Question: Why does removal by a fixed diamond pad rise as the 5/4 power of pressure?

I am modelling a fixed diamond pad on single-crystal silicon. The grains are equal spheres held in a rigid backing, and their protrusion heights are uniformly distributed. The silicon surface is treated as a plastic solid of hardness H. With pressure P and sliding speed V, the removal rate should be proportional to V (P/H)^(5/4). Can this be derived in two independent ways, with the prefactor, and what does each way assume?

Answer:

The recession speed u of the silicon surface is

u = C V (P/H)^(5/4), with C = (8√2/15) (2/π)^(5/4) (nR³)^(−1/4).

Here R is the grain radius and n is the number of grains per unit pad area and per unit of protrusion height. If N grains per unit area have heights spread evenly over a range s, then n = N/s. The product nR³ has no dimension, so C is a pure number.

The first derivation adds up the grains under the pad at one instant. The second stays at one point of the silicon and averages over time.

CONVENTIONS AND MODEL

P is the normal load divided by the nominal area, and the pad faces the whole of that area. V is the speed of the pad relative to the silicon. The speed u is positive when silicon is lost.

The grains are rigid. A grain whose tip lies a depth δ below the mean silicon level has penetration δ. The highest grains have penetration d. Because the backing is rigid, differences in penetration equal differences in protrusion height. Uniform heights therefore give n dδ grains per unit area with penetration between δ and δ + dδ, for 0 < δ < d. This requires d ≤ s.

Each grain meets flat silicon at the mean level. At a horizontal distance r from its axis, the grain surface lies at the depth

δ − r²/(2R),

which is the leading form of the sphere for r much smaller than R. The contact edge is at r = a, with a = √(2Rδ).

The silicon does not spring back. Behind the grain's widest cross-section the groove has already been cut, so the grain touches silicon on its front half. There the silicon exerts a normal pressure H without shear traction. A uniform normal pressure gives a vertical force equal to H times the horizontal projection of the contact. All material from the groove leaves the surface.

ROUTE 1: ADD UP THE GRAINS

Step 1. Load on one grain.

The horizontal projection of the front contact is half a disc of radius a. Its area is πa²/2 = πRδ, so the grain carries

w(δ) = πRHδ.

Step 2. Load on the pad.

P = ∫₀^d w(δ) n dδ = πnRH ∫₀^d δ dδ = (π/2) nRHd².

This fixes the greatest penetration:

d = [2P/(πnRH)]^(1/2).

Step 3. Groove of one grain.

Let y be the distance across the groove, measured from its centre line. The cross-sectional area is

A(δ) = ∫ from −a to a of [δ − y²/(2R)] dy
= 2aδ − a³/(3R).

With a² = 2Rδ, the second term is 2aδ/3. Hence

A(δ) = (4/3) aδ = (4/3) √(2R) δ^(3/2).

Step 4. Removal by all grains.

One grain removes the volume A(δ)V per unit time. The sum per unit nominal area is the recession speed:

u = nV ∫₀^d A(δ) dδ
= (4/3) √(2R) nV · (2/5) d^(5/2)
= (8/15) √(2R) nV d^(5/2).

Step 5. Eliminate d.

u = (8/15) √(2R) nV [2P/(πnRH)]^(5/4).

The powers of n combine to 1 − 5/4 = −1/4. The powers of R combine to 1/2 − 5/4 = −3/4. This gives the stated law:

u = (8√2/15) (2/π)^(5/4) (nR³)^(−1/4) V (P/H)^(5/4).

The exponent has two parts. The number of touching grains per unit area is nd, which grows as P^(1/2). The mean groove area is u/(nVd), which is proportional to d^(3/2) and so grows as P^(3/4). Their product grows as P^(5/4).

ROUTE 2: STAY AT ONE POINT OF THE SILICON

This route uses neither the load on a grain nor the area of a groove. It asks how often a fixed point is pressed, and how much each passing grain lowers it.

Step 1. A space of grains.

Put the origin at the chosen point. Describe each grain by three coordinates: the horizontal position (X, Y) of its axis and its penetration δ. The grains move in the direction of increasing X at speed V. Let their lateral positions be statistically uniform. In the space (X, Y, δ) the mean density of grains is then n throughout the layer 0 < δ < d.

Step 2. How often the point is pressed.

A grain reaches the point if X² + Y² < 2Rδ. Its front half is on the point if its axis has not yet arrived, so X < 0. The grains pressing on the point therefore occupy half of a paraboloidal bowl of height d.

The bowl's cross-section at height δ has area 2πRδ. Its volume is

∫₀^d 2πRδ dδ = πRd².

Half the bowl has volume πRd²/2, and the mean number of grains pressing on the point is

f = (π/2) nRd².

Contacts do not overlap, so at any instant this number is 0 or 1. Its mean f is thus the fraction of time for which the point is pressed.

Step 3. Pressure balance.

While pressed, the point carries the vertical force H per unit of horizontal area. At other times it carries none. Its time-averaged load per unit area is fH. Every point has the same average, which must equal the applied pressure:

P = fH = (π/2) nRHd².

Step 4. How fast the point recedes.

A grain that passes at lateral distance Y lowers the point by δ − Y²/(2R), if this is positive. The number of such passages per unit time, in the intervals dY and dδ, is nV dY dδ.

For fixed Y, the grains that cut have penetrations from Y²/(2R) to d. Integrating over δ gives

∫ [δ − Y²/(2R)] dδ = (1/2) [d − Y²/(2R)]².

Now set Y = t√(2Rd), where t runs from −1 to 1:

u = (1/2) nV √(2Rd) d² ∫ from −1 to 1 of (1 − t²)² dt.

The last integral is 2 − 4/3 + 2/5 = 16/15. Therefore

u = (8/15) √(2R) nV d^(5/2).

Step 5. Use the time fraction.

The pressure balance gives f = P/H, and Step 2 gives d = [2f/(πnR)]^(1/2). Substitution yields

u = (8√2/15) (2/π)^(5/4) (nR³)^(−1/4) V f^(5/4), with f = P/H.

This is the same law with the same prefactor. In this route P/H has a direct meaning: it is the fraction of time for which a silicon point is pressed by a grain.

WHAT EACH ROUTE ASSUMES

Both routes assume the following.

• The grains are equal rigid spheres, the backing is rigid, and n, R and H do not change with P or V.

• Heights are uniformly distributed down to the penetration in use, so d ≤ s. For d > s, the lower limit of the integrals over penetration in Route 1 becomes d − s, and the pure powers d² and d^(5/2) no longer result.

• There are enough touching grains for a continuous height distribution to replace a sum over individual grains.

• Silicon flows plastically without springing back, and the whole groove volume is removed.

• Every grain meets flat silicon at the mean level. Earlier grooves are taken as evened out before the next grain arrives.

• Penetration is small compared with R.

Route 1 needs the mean normal pressure over each front contact in the form w = H × projected area. The pressure may vary within the contact if this mean is kept. The route needs the number of grains at each penetration, but not a statistically uniform lateral arrangement. Its result is the recession speed averaged over the nominal area.

Route 2 takes the pressure as H at each pressed point. It also needs laterally uniform grain statistics and time averages over many passages. In return it gives the same mean recession speed at every point of the silicon.

THE SMALL-PENETRATION CONDITION

The size of the first correction follows from the full sphere. The half-contact projection is then π(2Rδ − δ²)/2, and the load balance becomes

P = (π/2) nRHd² [1 − d/(3R)].

At fixed P this raises d by the factor 1 + d/(6R), to first order. It therefore raises d^(5/2) by the factor 1 + 5d/(12R).

At a height t above the tip (t now being a length), the groove has width

2√(2Rt − t²) = 2√(2Rt) [1 − t/(4R) + …].

Integrating this over t from 0 to δ, and then over δ from 0 to d, multiplies the removal at fixed d by 1 − 3d/(28R). The combined factor at fixed pressure is

1 + 5d/(12R) − 3d/(28R) = 1 + 13d/(42R),

to first order in d/R. In this factor d may be taken from the uncorrected load balance.

NUMBERS FOR A MODEL PAD

Take an assumed grain radius of 2000 nm, an assumed density of 10⁶ grains per cm², an assumed height range of 1000 nm and an assumed hardness of 10 GPa. The operating conditions are P = 20 kPa and V = 0.5 m/s. The results belong to this model.

• Greatest penetration: d = 7.98 nm. This is below the height range, and d/R = 0.00399.

• Touching grains: nd = 7980 per cm².

• Largest contact radius: √(2Rd) = 179 nm. On a square grid, the touching grains would be 0.112 mm apart, which is more than two contact radii.

• Fraction of time pressed by a grain: P/H = 2.00 × 10⁻⁶.

• Recession speed: u = 30.3 nm/s.

• First correction for the full sphere: 0.123 % of u.

At twice the pressure the model gives 72.1 nm/s. The ratio is 2^(5/4) = 2.378, whereas a law linear in pressure would give 2.

How far does the 5/4 law depart from a removal rate proportional to pressure? The plot shows u against P for the model pad, with R, n, H and V = 0.5 m/s held fixed, beside a linear law matched to it at 20 kPa. The 5/4 law lies below the line at lower pressures and above it at higher ones, and at five times the matching pressure it gives 1.50 times the linear value.

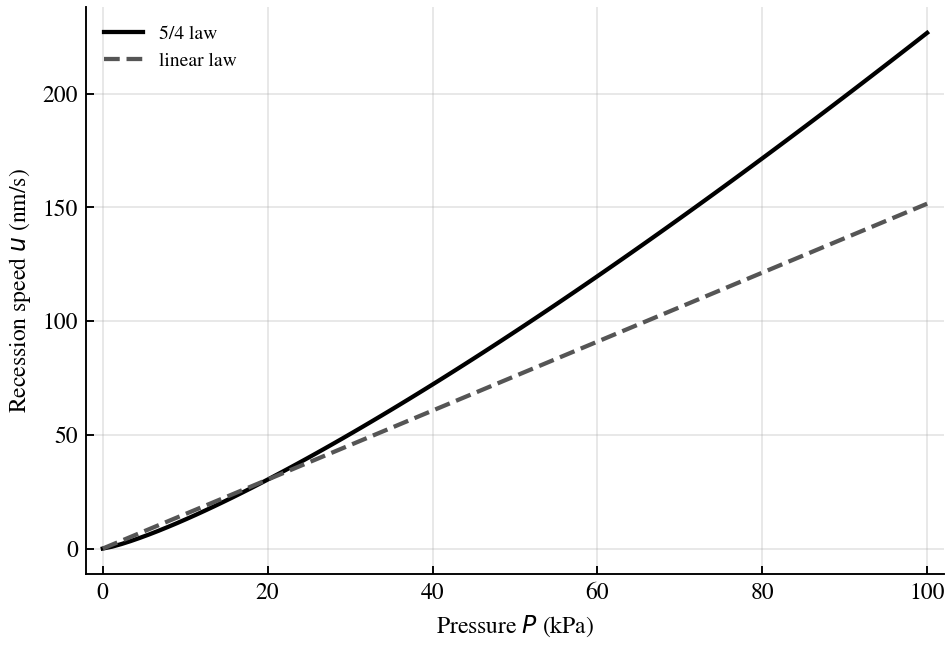

